# Collisionless fraction of a cosine-emitted flux between wide parallel planes

**Result.** Atoms leave a plane target with a cosine distribution and cross a gas-filled gap $d$. With an energy-independent mean free path $\lambda$, the fraction that reaches the opposite plane without a collision is

$$F(\tau)=2E_3(\tau),\qquad \tau=\frac{d}{\lambda},\qquad E_k(\tau)=\int_1^\infty \frac{e^{-\tau t}}{t^k}\,dt .$$

For $\tau>0$ it lies below $e^{-\tau}$ and has the larger logarithmic rate of decay.

## Premises and conventions

1. Target and substrate are parallel, unbounded planes a distance $d$ apart.
2. The target emits uniformly and steadily, $J_0$ atoms per unit area and time. The polar angle $\theta$ is measured from the target normal. The emission per unit solid angle is $J_0\cos\theta/\pi$ for $0\le\theta<\pi/2$.
3. The gas has uniform number density $n$. Its atoms are treated as fixed scatterers at random, independent positions.
4. The collision cross-section $\sigma$ is independent of the energy of the sputtered atom. An atom moves in a straight line until its first collision.
5. $F$ counts atoms that have had no collision. An atom that arrives after a collision is not counted.

## Step 1: survival along a path

In a path element $ds$ the collision probability is $n\sigma\,ds$. The probability $P(s)$ of no collision up to path length $s$ therefore obeys

$$\frac{dP}{ds}=-n\sigma P,\qquad P(0)=1\quad\Rightarrow\quad P(s)=e^{-n\sigma s}.$$

The probability density of the first collision is $n\sigma e^{-n\sigma s}$, so the mean path to it is

$$\lambda=\int_0^\infty s\,n\sigma e^{-n\sigma s}\,ds=\frac{1}{n\sigma}.$$

Hence $P(s)=e^{-s/\lambda}$. By premise 4, the same $\lambda$ holds for every emitted atom.

## Step 2: distribution of directions

With $d\Omega=2\pi\sin\theta\,d\theta$ after integration over azimuth, the fraction emitted between $\theta$ and $\theta+d\theta$ is

$$\frac{\cos\theta}{\pi}\,2\pi\sin\theta\,d\theta=2\cos\theta\sin\theta\,d\theta .$$

Its integral from $0$ to $\pi/2$ is 1. With $\mu=\cos\theta$ the density on $0<\mu\le1$ is $2\mu$.

## Step 3: average over directions

An atom emitted at $\mu$ must travel $s=d/\mu$. Since the planes are unbounded, its straight path meets the substrate plane for every $\mu>0$. Weighting the survival probability by the density of directions gives

$$F(\tau)=\int_0^1 2\mu\,e^{-\tau/\mu}\,d\mu .$$

Substitute $\mu=1/t$, so that $d\mu=-dt/t^2$ and the limits $0,1$ become $\infty,1$:

$$F(\tau)=2\int_1^\infty\frac{e^{-\tau t}}{t^3}\,dt=2E_3(\tau).$$

At $\tau=0$ this gives $F=1$.

## Step 4: the same result from the substrate side

Take a substrate element $dA'$ and a target ring of radius $\rho$ centred opposite it. The distance between them is $s=\sqrt{d^2+\rho^2}$, and $\cos\theta=d/s$ at both planes. Seen from the ring, $dA'$ subtends the solid angle $dA'\cos\theta/s^2$. The ring area is $2\pi\rho\,d\rho=2\pi s\,ds$. The uncollided flux density $J$ at the substrate is therefore

$$\frac{J}{J_0}=\int_d^\infty \frac{1}{\pi}\,\frac{d^2}{s^4}\,e^{-s/\lambda}\,2\pi s\,ds
=2d^2\int_d^\infty\frac{e^{-s/\lambda}}{s^3}\,ds=2E_3(\tau),$$

where the last step sets $s=d\,t$. The flux ratio equals the emitted fraction of Step 3, as conservation of atoms requires for uniform planes.

This form also shows what "wide" demands. For the target area beyond radius $R$, the lower limit becomes $S=\sqrt{d^2+R^2}$. Setting $s=S\,t$ and dividing by the full flux gives the share of the uncollided flux that comes from beyond $R$:

$$w(R)=\frac{d^2}{S^2}\,\frac{E_3(S/\lambda)}{E_3(d/\lambda)} .$$

The integrand is positive, so $w$ falls steadily from 1 at $R=0$ to 0 as $R\to\infty$.

## Step 5: reduction to $E_1$

For $k\ge1$ and $\tau>0$, integration by parts gives

$$E_{k+1}(\tau)=\left[-\frac{e^{-\tau t}}{k\,t^k}\right]_1^\infty-\frac{\tau}{k}\int_1^\infty\frac{e^{-\tau t}}{t^k}\,dt
=\frac{e^{-\tau}-\tau E_k(\tau)}{k}.$$

Use $k=2$, then $k=1$:

$$F=e^{-\tau}-\tau E_2(\tau),\qquad E_2(\tau)=e^{-\tau}-\tau E_1(\tau),$$

$$F(\tau)=(1-\tau)e^{-\tau}+\tau^2E_1(\tau).$$

## Step 6: comparison with $e^{-\tau}$

For $t>1$, $t^{-k-1}<t^{-k}$, hence $E_{k+1}(\tau)<E_k(\tau)$. Insert this in the recurrence:

- $k=2$: $2E_3=e^{-\tau}-\tau E_2<e^{-\tau}-\tau E_3$, so $(\tau+2)E_3<e^{-\tau}$.
- $k=3$: $3E_4=e^{-\tau}-\tau E_3$ and $E_4<E_3$, so $e^{-\tau}<(\tau+3)E_3$.

Together, for $\tau>0$,

$$\frac{2e^{-\tau}}{\tau+3}<F(\tau)<\frac{2e^{-\tau}}{\tau+2}<e^{-\tau}.$$

Multiplying by $\tau e^{\tau}/2$ and letting $\tau\to\infty$ squeezes the middle term to 1, so $F\sim 2e^{-\tau}/\tau$.

For the rate of decay, differentiate the integral of Step 3. The $\tau$-derivative of its integrand is $-2e^{-\tau/\mu}$, bounded in magnitude by 2, so differentiation under the integral is justified:

$$\frac{dF}{d\tau}=-2\int_0^1e^{-\tau/\mu}\,d\mu=-2E_2(\tau),\qquad
-\frac{d\ln F}{d\tau}=\frac{E_2(\tau)}{E_3(\tau)}>1 .$$

The corresponding rate for $e^{-\tau}$ is 1. This proves the faster fall.

Two limits follow.

- **Thin gas.** $E_2(0)=1$ and $E_3(0)=1/2$, so the rate starts at 2. To first order $F\approx1-2\tau$, because the mean path under cosine emission is $\int_0^1 2\mu\,(d/\mu)\,d\mu=2d$.
- **Thick gas.** The recurrence gives $E_2/E_3=(e^{-\tau}/E_3-2)/\tau$. With $e^{-\tau}/E_3<\tau+3$,

$$1<\frac{E_2(\tau)}{E_3(\tau)}<1+\frac1\tau ,$$

so the rate tends to 1. The surviving atoms are then concentrated near the normal, where the path is shortest.

The fraction of atoms that cross without a collision is plotted on a logarithmic scale against $\tau$, for cosine emission and for emission along the normal. The curve of $F$ starts with the steeper slope and drops ever further below $e^{-\tau}$, while the two slopes draw closer together as $\tau$ grows.

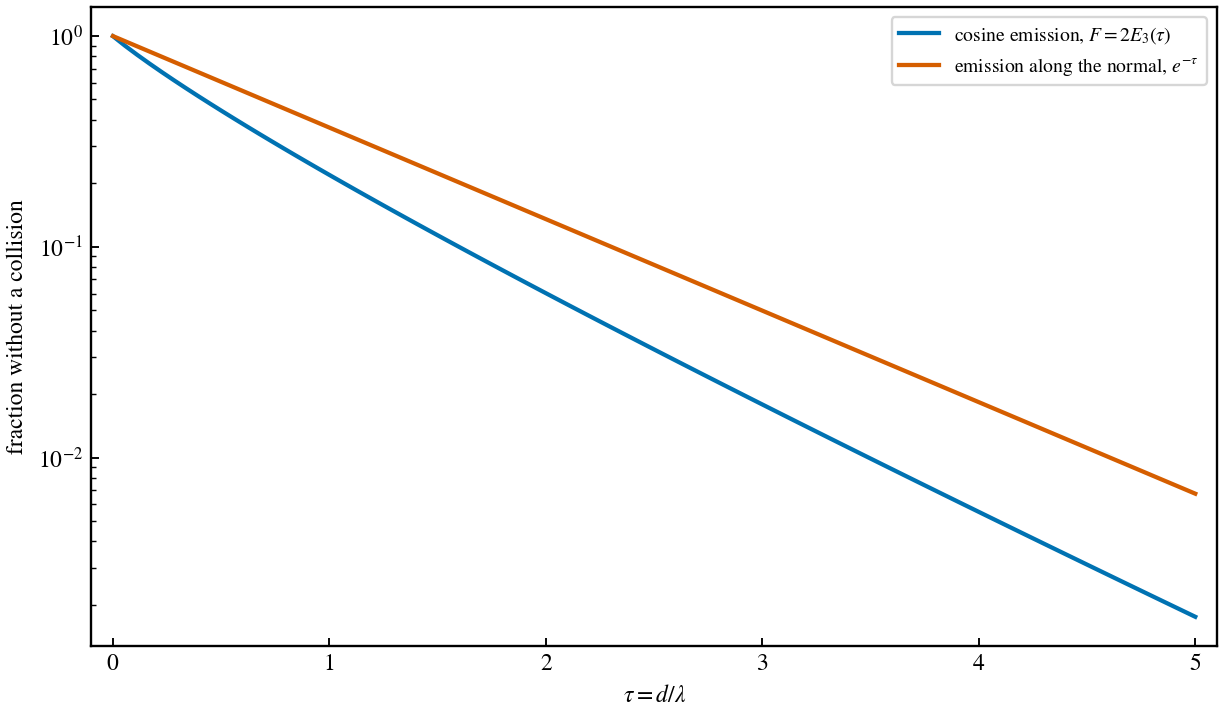

## Numerical illustration: Ta through Ar in long-throw sputtering

Conditions: Ar pressure $p=$ 0.05 Pa and gap $d=$ 250 mm. Model parameters: an assumed gas temperature $T=$ 300 K and an assumed Ta–Ar collision cross-section $\sigma=$ 0.3 nm². The planes are unbounded, as in premise 1.

The ideal-gas law gives the density, and Step 1 the mean free path:

$$n=\frac{p}{k_BT},\qquad \lambda=\frac{k_BT}{p\,\sigma},\qquad \tau=\frac{p\,\sigma\,d}{k_BT}.$$

| Quantity | Value |
|---|---|
| $n$ | 1.21 × 10¹⁹ m⁻³ |
| $\lambda$ | 276 mm |
| $\tau=d/\lambda$ | 0.905 |
| $E_1(\tau)$ | 0.258 |
| $F=(1-\tau)e^{-\tau}+\tau^2E_1(\tau)$ | 0.250 |
| $e^{-\tau}$, all atoms emitted along the normal | 0.404 |
| $F/e^{-\tau}$ | 0.617 |
| decay rate $E_2/E_3$ | 1.37 |

The width condition follows from Step 4. Setting $w(R)=$ 0.1 gives $R=$ 397 mm: a circular target centred opposite the substrate element must have at least this radius if the uncollided flux at the element is to lack no more than a share 0.1 of its wide-plane value.

In this model a fraction 0.250 of the emitted Ta atoms crosses the gap without a collision. The value rests on the assumed $\sigma$ and $T$, which enter through $\tau\propto\sigma/T$.